# Short free path or resistive contacts?

Source iteration for the gray phonon Boltzmann equation in a 100 nm film takes 11 000 iterations per decade of error. Either the free path $\Lambda$ is short, or resistive contacts, with large extrapolation length $\ell$, retain the error. For $\Lambda\ll L$, the slowest error mode is $\cos k(z-L/2)$, and each iteration removes a fraction $k^2\Lambda^2/3$. At each wall the error equals $\ell$ times its inward slope. With $p=kL/2$,

$$p\tan p=\frac{L}{2\ell},\qquad N_{10}\simeq\frac{3\ln 10}{4p^2}\,\frac{L^2}{\Lambda^2}.$$

One count fixes only a curve in $(\ell,\Lambda)$. Thickness separates the limits: $\ell\ll L$ gives $p\to\pi/2$ and $N_{10}\propto L^2$; $\ell\gg L$ gives $p^2\to L/2\ell$ and $N_{10}\propto L$.

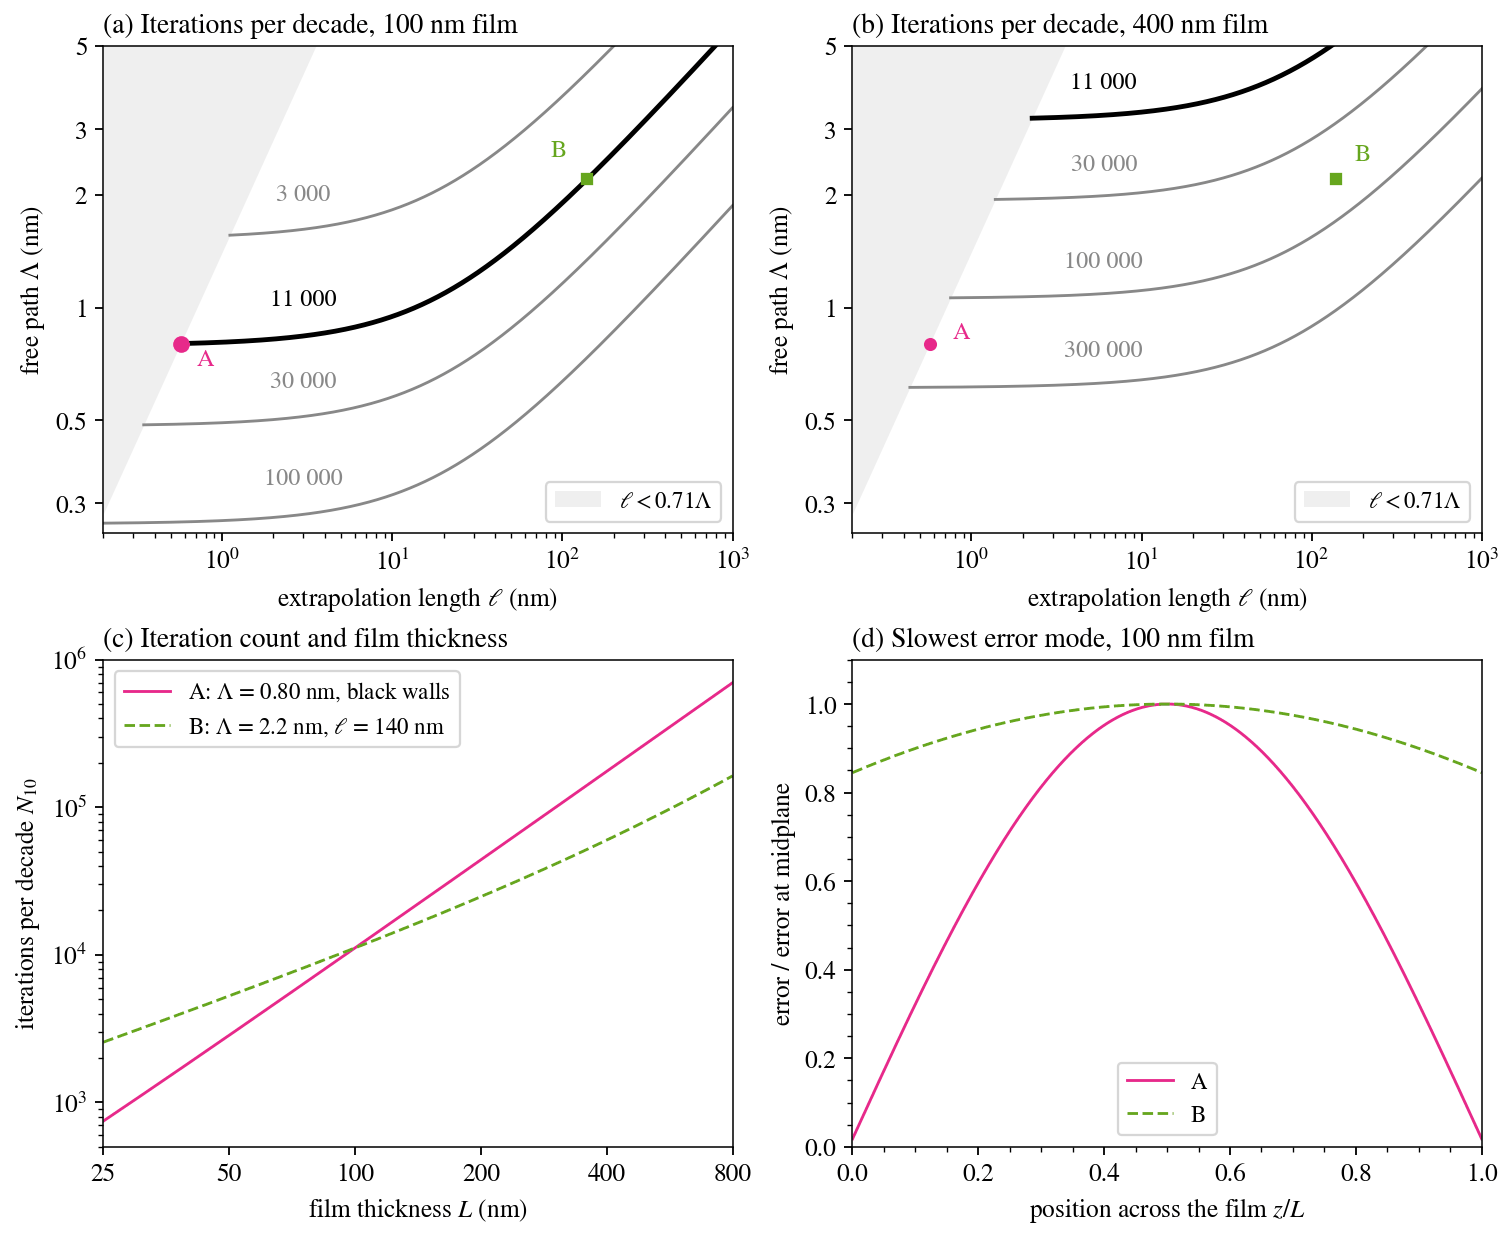

Points A and B share the black contour in (a). Repeat the run at 400 nm with $\Lambda$ and $\ell$ unchanged, completing wall reflections within each iteration. The quadratic limit predicts about 180 000 for A; the linear limit puts a floor of 44 000 under B. In (b), the 100 000 contour passes between the points and serves as the decision threshold.

Now divide the dashed curve's 400 nm value in (c) by 11 000. The excess over 4 measures the departure from $\ell\gg L$ across the range 100–400 nm. Equating this ratio to $16\,(p_{100}/p_{400})^2$ yields $\ell$; either count then yields $\Lambda$.